Appendix: Clearing the top layer of WSe₂ from point defects

The question

The top layer of a WSe₂ crystal is removed in cycles. In each cycle an oxidation step converts a rim of the layer around every open defect, and a removal step takes the converted rim away. The pits grow sideways until they have consumed the layer. A recipe reaches a chosen residue after a certain number of cycles. How does that number respond, in sign and in size, when one condition is changed: the rim width, the density of defects, the rate at which new ones appear, the length of the oxidation step, the moment at which defects appear, or their arrangement?

Premises and conventions

The count of cycles m is a pure number and is treated as continuous, except in the last change below. Quantities "per cycle" therefore carry no extra unit.

• Initial defects lie at independent random positions on a wide, flat layer, with mean density n per area.
• New defects appear independently of these and of each other, uniformly over area and over m, at the rate I per area per cycle.
• A defect starts a circular pit of zero radius at the moment it appears. The radius grows by v per cycle.
• Where pits overlap, the cleared region is the union of the discs. The layer is lost at pit edges and nowhere else.
• The fraction f(m) is the expected fraction of the top layer left after m cycles.

The clearing law

A chosen point of the layer survives m cycles if no pit has reached it. An initial defect reaches it if it lies within the distance vm. Take nS initial defects spread at random over a large area S. The chance that none lies in the disc of area πv²m² is

(1 − πv²m²/S)^(nS) → exp(−πnv²m²) as S → ∞.

A defect that appears at cycle u has the remaining m − u cycles to grow. It reaches the point if it lies within v(m − u). The expected number of new defects that do so is

∫₀^m I πv²(m − u)² du = πIv²m³/3.

Independent random events with this expected number fail to occur with the chance exp(−πIv²m³/3). The initial and the new defects are independent, so the two chances multiply:

f(m) = exp(−πnv²m² − πIv²m³/3).

The integral also counts new defects whose positions lie in regions already cleared. These change nothing. Suppose such a position y lies in the pit of an earlier defect at x, which appeared at u′. Then |y − x| ≤ v(u − u′). Any point z that a disc around y would reach by cycle m has |z − y| ≤ v(m − u). By the triangle inequality |z − x| ≤ v(m − u′), so the earlier pit has already taken z.

The factor 1/3 has a direct meaning. The mean of (m − u)²/m² over evenly spread u is 1/3. A defect that appears at an evenly distributed moment thus contributes, on average, one third as much to the exponent as a defect present from the start.

The reference recipe

The model takes an assumed initial density n = 10¹⁰ per cm², an assumed growth v = 5 nm per cycle and an assumed appearance rate I = 10⁹ per cm² per cycle. The target residue is q = 0.01.

The lattice constant of 2H WSe₂ at 300 K is a = 3.282 Å (compiled value, arXiv:1605.07067). One layer holds one W atom per area (√3/2)a². The assumed density is then one initial defect per 1.07 × 10⁵ W sites, and the edge advances by 15.2 lattice constants per cycle. At the target residue, 0.107 W atoms per nm² of the original top layer remain.

The required count m₀ follows from f(m₀) = q, that is, from

πv²(n m₀² + I m₀³/3) = ln(1/q).

The left side rises steadily with m₀, so there is one positive solution: m₀ = 18.96 cycles.

One further number is needed, the share s of the exponent that is due to new defects:

s = I m₀/(3n + I m₀) = 0.387.

The initial defects supply the share 1 − s, which is the larger one here.

One equation for the response

Multiply v by γ, n by α and I by β, and let the required count change from m₀ to λm₀. In the reference recipe the initial defects supply (1 − s) ln(1/q) and the new ones s ln(1/q). The first term scales as γ²αλ², the second as γ²βλ³. The target is met again when

γ²[α(1 − s)λ² + βsλ³] = 1.

The response thus depends on the reference recipe through s alone. If the old count m₀ is kept instead, the residue becomes q^g, with

g = γ²[α(1 − s) + βs].

For small changes, the logarithmic differential of the response equation at γ = α = β = λ = 1 gives

d ln λ = −[2 d ln γ + (1 − s) d ln α + s d ln β]/(2 + s).

All three coefficients are negative: more growth, more initial defects and more new defects each shorten the process.

This rule also bounds the effect of a doubling. During a gradual change the share takes a running value s′, with

s′/(1 − s′) = (βλ/α) s/(1 − s).

When v or n is raised, βλ/α falls and s′ falls with it. The sensitivities 2/(2 + s′) and (1 − s′)/(2 + s′) then grow. When I is raised, d ln(βλ)/d ln β = 2/(2 + s′) is positive, so s′ rises, and the sensitivity s′/(2 + s′) grows too. In all three cases the true shortening exceeds the one found by keeping the initial sensitivity. The small-change rule, extended to a factor of 2, is therefore an upper bound on λ.

Change 1: the rim width is doubled

Reasoning. Every pit has twice the radius at a given age, so the count falls. If all defects were initial, doubling v would halve the count, because v and m would enter through the product vm alone. With new defects present, a shorter process also gives fewer of them time to appear, and this takes back part of the gain. At λ = 1/2 the left side of the response equation is 1 − s/2, which is below 1, so λ must exceed 1/2. The upper bound is 2^(−2/(2+s)) = 0.559. The prediction is a λ between these two values.

Calculation. With γ = 2 the equation reads

4[(1 − s)λ² + sλ³] = 1.

Its solution is λ = 0.550, or 10.4 cycles. If the old count is kept, g = 4 and the residue is 1.00 × 10⁻⁸.

Change 2: the initial defect density is doubled

Reasoning. More pits start at once, so the count falls. The effect is weaker than that of doubling v, because the density enters the exponent to the first power and v to the second. With initial defects alone, the count would fall by the factor 1/√2 = 0.707. New defects do not take part in the doubling, so λ lies above this value. The upper bound is 2^(−(1−s)/(2+s)) = 0.837.

Calculation. With α = 2,

2(1 − s)λ² + sλ³ = 1,

which gives λ = 0.806, or 15.3 cycles. At the old count, g = 2 − s and the residue is 5.95 × 10⁻⁴.

Change 3: the appearance rate is doubled

Reasoning. The sign is the same again. With new defects alone, the count would fall by the factor 2^(−1/3) = 0.794. Initial defects do not take part in this doubling, so λ lies above that value. The upper bound is 2^(−s/(2+s)) = 0.894.

The effect must also be weaker than in Change 2. At the same λ, the left side of the equation for doubled n exceeds that for doubled I by (1 − s)λ² − sλ³. This is positive for λ < 1 when s < 1/2, as it is here. Doubling n therefore meets the target first.

Calculation. With β = 2,

(1 − s)λ² + 2sλ³ = 1,

which gives λ = 0.879, or 16.7 cycles. At the old count, g = 1 + s and the residue is 0.00168.

Which doubling shortens the process most, and does the order depend on the reference recipe? The factor λ is plotted against the share s for doubled v, n and I, each with the other two conditions and the target residue held fixed; the vertical line marks the reference recipe. Doubling v is the most effective at every s, while the curves for n and I cross at s = 0.54, beyond which doubling I shortens the process more than doubling n.

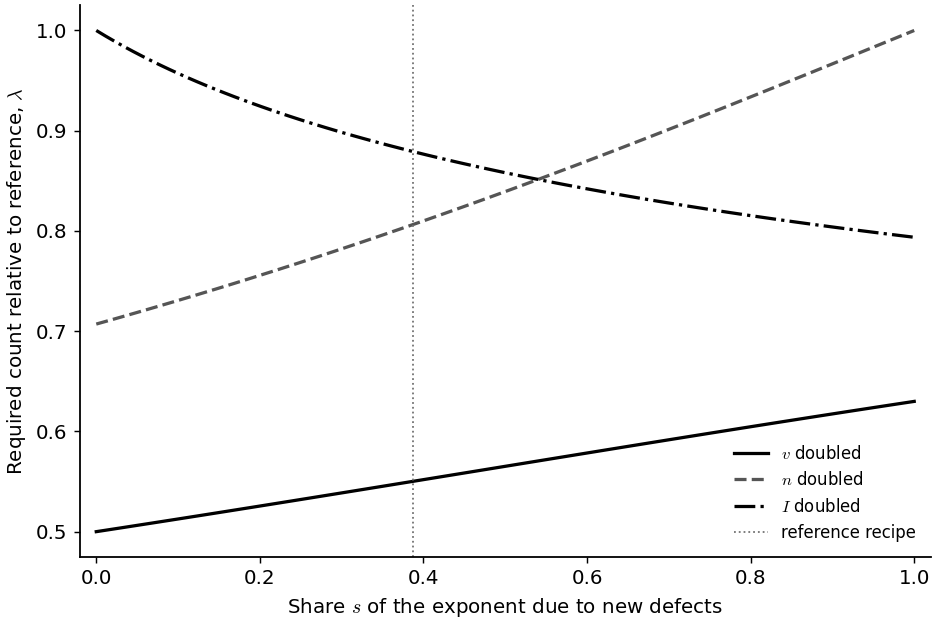

Change 4: the oxidation step is halved

Take as a further premise that both the rim width and the number of new defects per cycle are proportional to the length of the oxidation step. Halving the step then halves v and I together and leaves n as it was.

Reasoning. Two short cycles do the work of one long cycle: they add the same radius and the same number of defects. The count must double, whatever the share s, and the total oxidation time must stay the same.

Calculation. With γ = β = 1/2 and α = 1, the trial value λ = 2 gives

(1/4)[4(1 − s) + (1/2)·8s] = 1.

The required count is 37.9 cycles. If the process is stopped at the old count, g = (2 − s)/8 and the residue is 0.395.

Change 5: all defects are present at the start

In the reference recipe, n + Im₀ = 2.90 × 10¹⁰ defect positions per cm² have been drawn by the time the target is reached, including positions in regions already cleared. Now the same number is present before the first cycle, and no new ones appear.

Reasoning. The number of positions is unchanged, but the late ones gain time to grow. Their weight in the exponent rises from 1/3 to 1. The count therefore falls. Since the exponent at fixed m can rise by a factor of 3 at most, and now scales as m², λ lies between 1/√3 = 0.577 and 1.

Calculation. At the old count the initial share 1 − s is kept and the share s is tripled, so g = 1 − s + 3s = 1 + 2s. With no new defects the exponent scales as λ², and

λ = 1/√(1 + 2s) = 0.751.

The target is reached after 14.2 cycles. At the old count the residue is 2.83 × 10⁻⁴.

Change 6: the initial defects form a square array

The density n is kept, but the initial defects now sit on a square lattice with the spacing b = 1/√n = 100 nm. New defects still appear at random.

Reasoning. Random positions leave some wide gaps, and these set the end of the process. On the array no point is farther from a defect than half the diagonal of a cell, b/√2. The layer is gone when vm reaches this distance, at

m = 1/(v√(2n)) = 14.1 cycles.

Random initial defects acting alone would still leave the fraction exp(−π/2) = 0.208 at that count. Since the array closes before m₀, the target must be reached earlier than in the reference recipe, with λ below 0.746.

Calculation. Let ρ = vm/b. For 1/2 ≤ ρ ≤ 1/√2 neighbouring discs overlap in pairs. Each cell of the lattice contains one disc of area πρ² and two overlap lenses, in units of b². Each lens has the area

2ρ² arccos(1/(2ρ)) − (1/2)√(4ρ² − 1).

The fraction left by the array alone is therefore

U(ρ) = 1 − πρ² + 4ρ² arccos(1/(2ρ)) − √(4ρ² − 1),

which vanishes at ρ = 1/√2. New defects are independent of the array, so the condition for the target is

U(vm/b) exp(−πIv²m³/3) = q.

The solution is m = 12.8 cycles, or λ = 0.678. At the old count the residue is zero.

Comparison of the six changes

Change | λ | cycles to target | residue at the old count
none | 1 | 19.0 | 0.01
v doubled | 0.550 | 10.4 | 1.00 × 10⁻⁸
n doubled | 0.806 | 15.3 | 5.95 × 10⁻⁴
I doubled | 0.879 | 16.7 | 0.00168
oxidation step halved | 2 | 37.9 | 0.395
all defects at the start | 0.751 | 14.2 | 2.83 × 10⁻⁴
square array | 0.678 | 12.8 | 0

These counts and residues belong to the model with its assumed n, v and I.

Change 7: new defects appear at one moment of each cycle

Let m now be a whole number. Instead of appearing evenly, all new defects of a cycle appear either just before its growth or just after it. In both cases I is still their mean number per area and cycle.

Reasoning. Defects that appear before the growth gain a head start over evenly spread ones, and the residue falls. Defects that appear after it lose time, and the residue rises. The head start or delay of a defect is at most one cycle, and one cycle fewer or more makes up for it. The required whole count therefore shifts by at most one cycle in either direction.

Calculation. The integral m³/3 is replaced by a sum of squares of whole ages:

before growth: 1² + 2² + … + m² = m³/3 + m²/2 + m/6,
after growth: 0² + 1² + … + (m − 1)² = m³/3 − m²/2 + m/6.

The continuous value lies between the two, because x² rises steadily within each unit interval. After 19 cycles the residues are

before growth: 0.00844,
evenly spread: 0.00975,
after growth: 0.0112.

With appearance before growth, the target of 0.01 is first met at 19 cycles. With appearance after growth it is missed at that count and first met at 20 cycles. Dividing the sums by m³/3 gives 1 ± 3/(2m) + 1/(2m²), which tends to 1 as m grows. This is the sense in which the clearing law is the continuous-m limit.